# Why does slowly dragging a parameter raise the energy by ½Mv², and what is M?

## Question

I have a Hamiltonian $H(\lambda)$ that depends on several parameters $\lambda_\mu$, and I move them slowly with velocities $v_\mu=\dot\lambda_\mu$. From the adiabatic theorem I would expect $\langle H\rangle=E_0(\lambda)$, the instantaneous ground-state energy. The cranking formula adds a term $\tfrac12M_{\mu\nu}v_\mu v_\nu$, where the "inertial parameter" $M_{\mu\nu}$ is a sum over excited states with the *cube* of the excitation energy in the denominator. I would like a full derivation, and four things puzzle me.

1. Where does the cube come from?
2. The energy is wanted to second order in the velocity. Don't I need the state to second order too?
3. Second-order perturbation theory lowers a ground-state energy. Why does this term raise it?
4. Does it matter how the motion is started?

Could someone also work it out for a Ca⁺ ion in a harmonic trap whose frequency is being changed, so that the wave packet breathes?

## Answer

The moving state differs from the instantaneous eigenstate by an admixture of other levels that is proportional to the velocity. The energy stored in this admixture is $\tfrac12M_{\mu\nu}v_\mu v_\nu$. I will construct the admixture, bound what is left over, and then compute the energy.

### 1. Premises and conventions

1. $H(\lambda)$ is a Hermitian operator on a space of finite dimension and a smooth function of the real parameters $\lambda_\mu$. Its orthonormal eigenvectors are $|n\rangle$, with eigenvalues $E_n$. (The trap has infinitely many levels and gets its own proof in section 9.)
2. The parameters follow a fixed smooth path $\lambda(s)$, with $s=t/T$ and $0\le s\le1$. Slow motion means large $T$ on the same path.
3. The level being followed, labelled $0$, is nondegenerate at every point of the path. It need not be the lowest level until I say so. The other levels may be degenerate or cross one another.
4. The system starts in $|0\rangle$, and the parameters start from rest: $d\lambda_\mu/ds=0$ at $s=0$.

A dot means $d/dt$, a prime means $d/ds$, and $\partial_\mu=\partial/\partial\lambda_\mu$. Repeated Greek indices are summed. Thus $v_\mu=\lambda_\mu'/T$ and $H'=T\,v_\mu\partial_\mu H$. The expansion parameter is the energy

$$\varepsilon=\hbar/T ,$$

and $O(\varepsilon^k)$ denotes a quantity bounded, for all $s$, by $\varepsilon^k$ times a constant independent of $T$.

### 2. Preparing the Schrödinger equation

Define

$$K=H-E_0,\qquad P=|0\rangle\langle0|,\qquad R=\sum_{n\ne0}\frac{|n\rangle\langle n|}{E_n-E_0}.$$

A nondegenerate eigenvalue of a smooth Hermitian matrix is smooth, and so is its projector. Since $K+P$ is invertible and $R=(K+P)^{-1}-P$, the operator $R$ is smooth as well, even where other levels cross. In the eigenbasis one reads off

$$K|0\rangle=R|0\rangle=0,\qquad KR=RK=1-P,\qquad RKR=R. \tag{1}$$

These relations give a rule that I will use twice. The equation $Kx=y$ has a solution if and only if $\langle0|y\rangle=0$, and its solutions are then $Ry$ plus any multiple of $|0\rangle$.

Next fix the phase of the eigenvector. Let $|\bar0(s)\rangle$ be any smooth normalized choice, and put

$$|0\rangle=e^{i\gamma}|\bar0\rangle,\qquad \gamma(s)=i\int_0^s\langle\bar0|\bar0'\rangle\,du .$$

Normalization makes $\langle\bar0|\bar0'\rangle$ imaginary, so $\gamma$ is real; for a closed path with $|\bar0(1)\rangle=|\bar0(0)\rangle$, the value $\gamma(1)$ is the Berry phase. Differentiating gives

$$\langle0|0'\rangle=i\gamma'+\langle\bar0|\bar0'\rangle=0. \tag{2}$$

To find $|0'\rangle$, differentiate $K|0\rangle=0$:

$$(H'-E_0')|0\rangle+K|0'\rangle=0 .$$

Apply $R$. The term with $E_0'$ drops out by (1), and $(1-P)|0'\rangle=|0'\rangle$ by (2). Hence

$$|0'\rangle=-R\,H'|0\rangle. \tag{3}$$

Finally, remove the dynamical phase by writing

$$\psi(t)=\exp\!\Big(-\frac i\hbar\int_0^tE_0\,dt_1\Big)\,\phi(s).$$

The Schrödinger equation $i\hbar\dot\psi=H\psi$ becomes

$$i\varepsilon\,\phi'=K\phi,\qquad \phi(0)=|0\rangle, \tag{4}$$

and the quantity we want is

$$\Delta E\equiv\langle\psi|H|\psi\rangle-E_0=\langle\phi|K|\phi\rangle .$$

### 3. The state in powers of the velocity

Try the vector

$$\tilde\phi=|0\rangle+\varepsilon\phi_1+\varepsilon^2\phi_2 ,$$

with $\phi_1$ and $\phi_2$ independent of $T$. Insert it in (4) and compare powers of $\varepsilon$. Order zero is $K|0\rangle=0$, which holds. The next two orders are

$$K\phi_1=i|0'\rangle,\qquad K\phi_2=i\phi_1'. \tag{5}$$

The first equation is solvable because of (2). Its solution is

$$\phi_1=iR|0'\rangle+i\theta(s)\,|0\rangle, \tag{6}$$

where the function $\theta$ is still free. It is fixed by the condition $\langle0|\phi_1'\rangle=0$, under which the second equation is solvable. The product $\langle0|R|0'\rangle$ vanishes for all $s$, and differentiating it gives

$$\langle0|\big(R|0'\rangle\big)'=-\langle0'|R|0'\rangle .$$

The condition therefore reads $-i\langle0'|R|0'\rangle+i\theta'=0$. Choosing $\theta(0)=0$,

$$\theta(s)=\int_0^s\langle0'|R|0'\rangle\,du, \tag{7}$$

which is real because $R$ is Hermitian. The second equation in (5) is now solved by $\phi_2=iR\phi_1'$.

Premise 4 enters here. At $s=0$ we have $H'=0$, so $|0'\rangle=0$ by (3), and so $\phi_1(0)=0$. The trial vector matches the initial state through first order.

### 4. A bound on the remainder

By (5), the trial vector satisfies the equation of motion up to a single term:

$$i\varepsilon\tilde\phi'-K\tilde\phi=i\varepsilon^3\phi_2' .$$

Subtract this from (4). The difference $\delta=\phi-\tilde\phi$ obeys

$$\delta'=-\frac i\varepsilon K\delta-\varepsilon^2\phi_2',\qquad \delta(0)=-\varepsilon^2\phi_2(0).$$

Let $U(s,u)$ be the propagator of (4). Variation of constants gives

$$\delta(s)=-\varepsilon^2\,U(s,0)\,\phi_2(0)-\varepsilon^2\int_0^sU(s,u)\,\phi_2'(u)\,du .$$

The propagator depends on $T$, but it is unitary and does not change norms. The triangle inequality then yields

$$\phi=|0\rangle+\varepsilon\phi_1+r,\qquad \|r\|\le C\varepsilon^2, \tag{8}$$

where $r=\delta+\varepsilon^2\phi_2$ and

$$C=\|\phi_2(0)\|+\int_0^1\|\phi_2'\|\,du+\max_s\|\phi_2\| .$$

The constant $C$ is finite because everything in it is smooth on a closed interval, and it does not contain $T$.

Project (8) on a level $n\neq0$ and use (6) and (3). The amplitude of that level is

$$c_n=\langle n|\phi\rangle=-i\hbar\,\frac{v_\mu\langle n|\partial_\mu H|0\rangle}{(E_n-E_0)^2}+O(\varepsilon^2). \tag{9}$$

Its leading term is set by the present position and velocity of the parameters.

### 5. The energy

Insert (8) in $\Delta E=\langle\phi|K|\phi\rangle$. Since $K$ annihilates $|0\rangle$ from either side, every term containing $|0\rangle$ vanishes:

$$\Delta E=\varepsilon^2\langle\phi_1|K|\phi_1\rangle+2\varepsilon\,\mathrm{Re}\langle\phi_1|K|r\rangle+\langle r|K|r\rangle. \tag{10}$$

This answers your second question. The second-order part of the state could contribute at order $\varepsilon^2$ through its cross term with $|0\rangle$, and that cross term is zero. For the same reason there is no term linear in the velocity.

By (5) and (8), the last two terms of (10) are together no larger in magnitude than $2C\varepsilon^3\||0'\rangle\|+C^2\varepsilon^4\|K\|$. For the first term, use (6), then (1), then (3):

$$\varepsilon^2\langle\phi_1|K|\phi_1\rangle=\varepsilon^2\langle0'|R|0'\rangle=\varepsilon^2\langle0|H'R^3H'|0\rangle .$$

With $\varepsilon H'=\hbar v_\mu\partial_\mu H$ this equals $\hbar^2v_\mu v_\nu S_{\mu\nu}$, where

$$S_{\mu\nu}=\langle0|\partial_\mu H\,R^3\,\partial_\nu H|0\rangle .$$

Because $S_{\mu\nu}^*=S_{\nu\mu}$, the real part of $S$ is symmetric and the imaginary part is antisymmetric. The imaginary part cancels against the symmetric product $v_\mu v_\nu$. Writing out $R^3$, we obtain, under premises 1 to 4,

$$\boxed{\;\langle H\rangle=E_0+\tfrac12M_{\mu\nu}v_\mu v_\nu+O(T^{-3})\;} \tag{11}$$

with the cranking formula

$$\boxed{\;M_{\mu\nu}=2\hbar^2\,\mathrm{Re}\sum_{n\ne0}\frac{\langle0|\partial_\mu H|n\rangle\langle n|\partial_\nu H|0\rangle}{(E_n-E_0)^3}\;} \tag{12}$$

The cube can now be counted. One inverse power of $E_n-E_0$ comes from the turning of the eigenvector, equation (3), and another from the response to that turning, equation (6). The probability $|c_n|^2$ thus has four inverse powers. In $\Delta E=\sum_n(E_n-E_0)|c_n|^2$ one of them is cancelled, which leaves three.

Two consequences follow. First, the chain rule shows that under a change to new parameters $q_a$,

$$M_{ab}=\frac{\partial\lambda_\mu}{\partial q_a}\frac{\partial\lambda_\nu}{\partial q_b}M_{\mu\nu}, \tag{13}$$

so the added energy is independent of the parametrization. Second, wherever the parameters come to rest again, $K\phi_1=i|0'\rangle=0$, and (10) reduces to $\langle r|K|r\rangle=O(T^{-4})$. The energy of order $T^{-2}$ is returned to whatever drives the parameters.

### 6. The sign

For any real vector $w_\mu$, equation (12) gives

$$M_{\mu\nu}w_\mu w_\nu=2\hbar^2\sum_{n\ne0}\frac{|\langle n|w_\mu\partial_\mu H|0\rangle|^2}{(E_n-E_0)^3}.$$

If level $0$ is the ground state, every denominator is positive, so **$M$ is positive semidefinite**. The form vanishes if and only if all the numerators vanish. By (3), this means that a displacement along $w$ leaves the ground state unchanged to first order, apart from its phase. A parameter that adds a constant to $H$ is an example. In every direction that does change the ground state, the inertia is strictly positive. For an excited level the lower states contribute negative terms, and $M$ can be negative.

The lowering you expected appears in the phase. From (6) and (8),

$$\langle0|\phi\rangle=1+i\varepsilon\theta+O(\varepsilon^2)=e^{i\varepsilon\theta}+O(\varepsilon^2).$$

Section 5 showed that $\varepsilon^2\langle0'|R|0'\rangle=\tfrac12M_{\mu\nu}v_\mu v_\nu$. Put this in (7), use $ds/\varepsilon=dt/\hbar$, and restore the phases removed in section 2:

$$\langle\bar0|\psi\rangle=\exp\!\Big[i\gamma+\frac i\hbar\int_0^t\big(\tfrac12M_{\mu\nu}v_\mu v_\nu-E_0\big)\,dt_1\Big]+O(T^{-2}). \tag{14}$$

Apart from the geometric part $\gamma$, the phase advances as if the energy were $E_0-\tfrac12M_{\mu\nu}v_\mu v_\nu$, which for the ground state lies at or below $E_0$. The expectation value of $H$ is $E_0+\tfrac12M_{\mu\nu}v_\mu v_\nu$. The integrand of (14) and the energy (11) are thus the Lagrangian and the energy of one mechanical system, with potential $E_0$ and mass tensor $M$.

### 7. The start matters

A two-level system shows that premise 4 cannot be dropped. With Pauli matrices $\tau_x,\tau_y,\tau_z$ and a gap $\Delta>0$, take

$$H=\tfrac12\Delta\,(\tau_z\cos\alpha+\tau_x\sin\alpha).$$

The matrix element of $\partial_\alpha H$ between the two levels has magnitude $\Delta/2$. Equation (12) gives $M=\hbar^2/(2\Delta)$ for the lower level and the negative of this for the upper one. For the lower level, then, $\tfrac12Mv^2=\hbar^2v^2/(4\Delta)$.

Now start in the lower level and set $\alpha=vt$, so that the velocity jumps to $v$ at $t=0$. Substituting $\psi=e^{-i\alpha\tau_y/2}\xi$ gives an equation with constant coefficients,

$$i\hbar\dot\xi=\tfrac12(\Delta\,\tau_z-\hbar v\,\tau_y)\,\xi .$$

With $W=\sqrt{\Delta^2+\hbar^2v^2}$, its propagator is

$$\cos\frac{Wt}{2\hbar}-i\,\frac{\Delta\,\tau_z-\hbar v\,\tau_y}{W}\,\sin\frac{Wt}{2\hbar}.$$

The squared modulus of the off-diagonal element is the population of the upper level. Multiplying it by the gap gives

$$\langle H\rangle-E_0=\frac{\hbar^2v^2\Delta}{W^2}\sin^2\frac{Wt}{2\hbar}=\tfrac12Mv^2\cdot\frac{4\Delta^2}{W^2}\sin^2\frac{Wt}{2\hbar}.$$

As $v\to0$, the excess energy oscillates between zero and four times the cranking value, and its time average is twice that value. An abrupt start leaves a free oscillation of the same order as the term we are after, however small the velocity.

### 8. The breathing mode of a trapped ion

Model the ion as a point mass $m$ moving along one axis of a harmonic trap of adjustable angular frequency $\omega$:

$$H=\frac{p^2}{2m}+\tfrac12m\omega^2x^2 .$$

In terms of the ladder operators at the current frequency, $x=\sqrt{\hbar/2m\omega}\,(a+a^\dagger)$, so

$$\partial_\omega H=m\omega x^2=\tfrac12\hbar\,(a+a^\dagger)^2 .$$

Acting on the ground state, $(a+a^\dagger)^2|0\rangle=|0\rangle+\sqrt2\,|2\rangle$. The sum (12) therefore has a single term, with $\langle2|\partial_\omega H|0\rangle=\hbar/\sqrt2$ and $E_2-E_0=2\hbar\omega$:

$$M_{\omega\omega}=2\hbar^2\,\frac{\hbar^2/2}{(2\hbar\omega)^3}=\frac{\hbar}{8\omega^3},\qquad \Delta E_{\rm crank}=\frac{\hbar\,\dot\omega^2}{16\,\omega^3}. \tag{15}$$

Change the parameter to the root-mean-square width of the ground state, $\ell=\sqrt{\hbar/2m\omega}$. Then $d\omega/d\ell=-2\omega/\ell$, and (13) gives

$$M_{\ell\ell}=\frac{\hbar}{8\omega^3}\,\frac{4\omega^2}{\ell^2}=\frac{\hbar}{2\omega\ell^2}=m .$$

With the width as coordinate, the inertial parameter of the breathing motion is the mass of the ion.

### 9. Direct solution for the trap

The trap lies outside premise 1, so I now confirm (15) by solving its Schrödinger equation. Take a normalized Gaussian of root-mean-square width $\sigma(t)$:

$$\psi=(2\pi\sigma^2)^{-1/4}e^{i\chi}e^{-Ax^2},\qquad A=\frac1{4\sigma^2}-\frac{im\dot\sigma}{2\hbar\sigma}.$$

After division by $\psi$, the Schrödinger equation has a term independent of $x$ and a term in $x^2$. The first is satisfied if $\dot\chi=-\hbar/(4m\sigma^2)$. The second requires

$$-i\hbar\dot A=-\frac{2\hbar^2}{m}A^2+\tfrac12m\omega^2 .$$

Its imaginary part holds identically, and its real part is

$$\ddot\sigma=(\Omega^2-\omega^2)\,\sigma,\qquad \Omega\equiv\frac{\hbar}{2m\sigma^2}. \tag{16}$$

At fixed $\omega$ the equilibrium is $\sigma=\ell$. The derivative of the right-hand side with respect to $\sigma$ is $-4\omega^2$ there, so small oscillations of the width have angular frequency $2\omega$. This is the breathing mode, and its quantum $2\hbar\omega$ is the energy denominator in (15).

The Gaussian has $\langle x^2\rangle=\sigma^2$ and $\langle p^2\rangle=4\hbar^2|A|^2\sigma^2=\hbar^2/(4\sigma^2)+m^2\dot\sigma^2$. Subtracting $\hbar\omega/2$ from $\langle H\rangle$ and completing the square,

$$\Delta E=\tfrac12m\dot\sigma^2+\tfrac12m\sigma^2(\Omega-\omega)^2=\tfrac12m\dot\sigma^2+\frac{m\,\ddot\sigma^2}{2(\Omega+\omega)^2}, \tag{17}$$

where the last step uses (16). No expansion has been made.

Now prescribe a smooth positive width $\sigma(t/T)$ whose first three derivatives vanish at $t=0$, and let (16) define the trap frequency that produces it:

$$\omega^2=\Omega^2-\ddot\sigma/\sigma. \tag{18}$$

This is positive for large enough $T$. At $t=0$ we have $\omega=\Omega$ and $\dot\omega=0$, and $A$ is real, so the ion starts in the ground state and the trap starts from rest.

Since $\ddot\sigma=O(T^{-2})$, the last term of (17) is $O(T^{-4})$. Equation (18) also gives $\omega=\Omega+O(T^{-2})$ and $\dot\omega=-2\Omega\dot\sigma/\sigma+O(T^{-3})$. Therefore

$$\Delta E_{\rm crank}=\frac{\hbar\dot\sigma^2}{4\Omega\sigma^2}+O(T^{-4})=\tfrac12m\dot\sigma^2+O(T^{-4}).$$

For these ramps the cranking formula reproduces the energy of the solution up to terms of order $T^{-4}$.

### 10. Numbers for Ca⁺

Take $m$ = 40 amu and an assumed initial trap frequency $\omega_i/2\pi$ = 1 MHz; the results are those of this model trap. The initial width is $\sigma_i$ = 11.2 nm. Let the width double according to

$$\sigma=\sigma_i\,[1+f(s)],\qquad f(s)=140\int_0^su^3(1-u)^3\,du .$$

Here $f(1)=1$, and the first three derivatives of $f$ vanish at both ends. The trap frequency ends at $\omega_i/4$.

Because $|f''|=420\,s^2(1-s)^2|1-2s|\le105/4$ and $\Omega\ge\omega_i/4$, equation (18) gives $\omega^2>0$ throughout if $\omega_iT>2\sqrt{105}$. The shortest ramp below has $\omega_iT$ = 31.4 and meets this condition.

Evaluate the energy at the midpoint $s=\tfrac12$, where

$$f=\tfrac12,\qquad f'=\tfrac{35}{16},\qquad f''=0,\qquad f'''=-24f' .$$

There $\ddot\sigma=0$, so the trap frequency is $\omega_m=\Omega=\tfrac49\omega_i$. This gives $\omega_m/2\pi$ = 0.444 MHz and $M_{\omega\omega}$ = 6.05 × 10⁻⁵⁵ J s⁴. The direct solution (17) becomes

$$\Delta E=\tfrac12m\Big(\frac{35\,\sigma_i}{16\,T}\Big)^2 .$$

For the cranking value we need $\dot\omega$. Differentiating (18) at the midpoint,

$$\dot\omega=-\frac{2\omega_m\dot\sigma}{\sigma}-\frac{1}{2\omega_m\sigma}\frac{d^3\sigma}{dt^3}=-\frac{2\omega_m\dot\sigma}{\sigma}\Big[1-\frac{6}{(\omega_mT)^2}\Big],$$

and inserting this in (15) gives

$$\frac{\Delta E_{\rm crank}}{\Delta E}=\Big[1-\frac{6}{(\omega_mT)^2}\Big]^2 .$$

The table lists both energies as frequencies, divided by $h=2\pi\hbar$, for four ramp durations.

| $T$ (µs) | $\omega_mT$ | $\Delta E/h$ (Hz) | $\Delta E_{\rm crank}/h$ (Hz) | Ratio |
|---|---|---|---|---|
| 5.0 | 14.0 | 1212 | 1139 | 0.9394 |
| 10 | 27.9 | 303.0 | 298.4 | 0.9847 |
| 20 | 55.9 | 75.76 | 75.46 | 0.9962 |
| 40 | 112 | 18.94 | 18.92 | 0.9990 |

Each doubling of $T$ divides the excess energy by four and the relative error of the cranking value by about four. In the ramp lasting 10 µs, the width grows at 2.46 mm/s at the midpoint, and the ion's energy lies $h\,\times$ 303 Hz above the instantaneous ground-state energy. At $t=T$ both $\dot\sigma$ and $\ddot\sigma$ vanish, so by (17) this excess has been returned in full and the ion is in the ground state of the weaker trap.

How well does the cranking formula hold away from the midpoint? The figure follows the direct solution (17) and the cranking value (15), labelled "crank", along the ramps lasting 5.0 µs and 10 µs, both starting from $\omega_i/2\pi$ = 1 MHz. The excess energy rises from zero, peaks near the midpoint and returns to zero, and in the slower ramp it is about a quarter as large and the two curves nearly coincide.

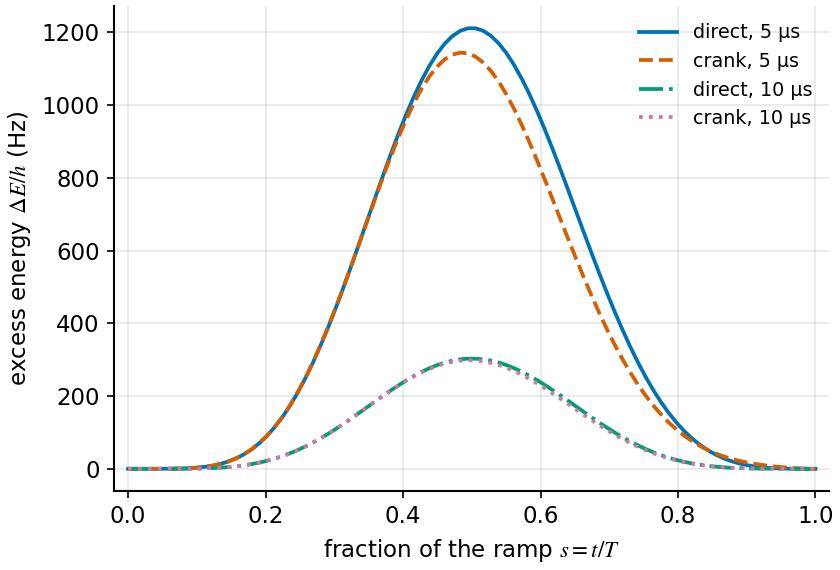

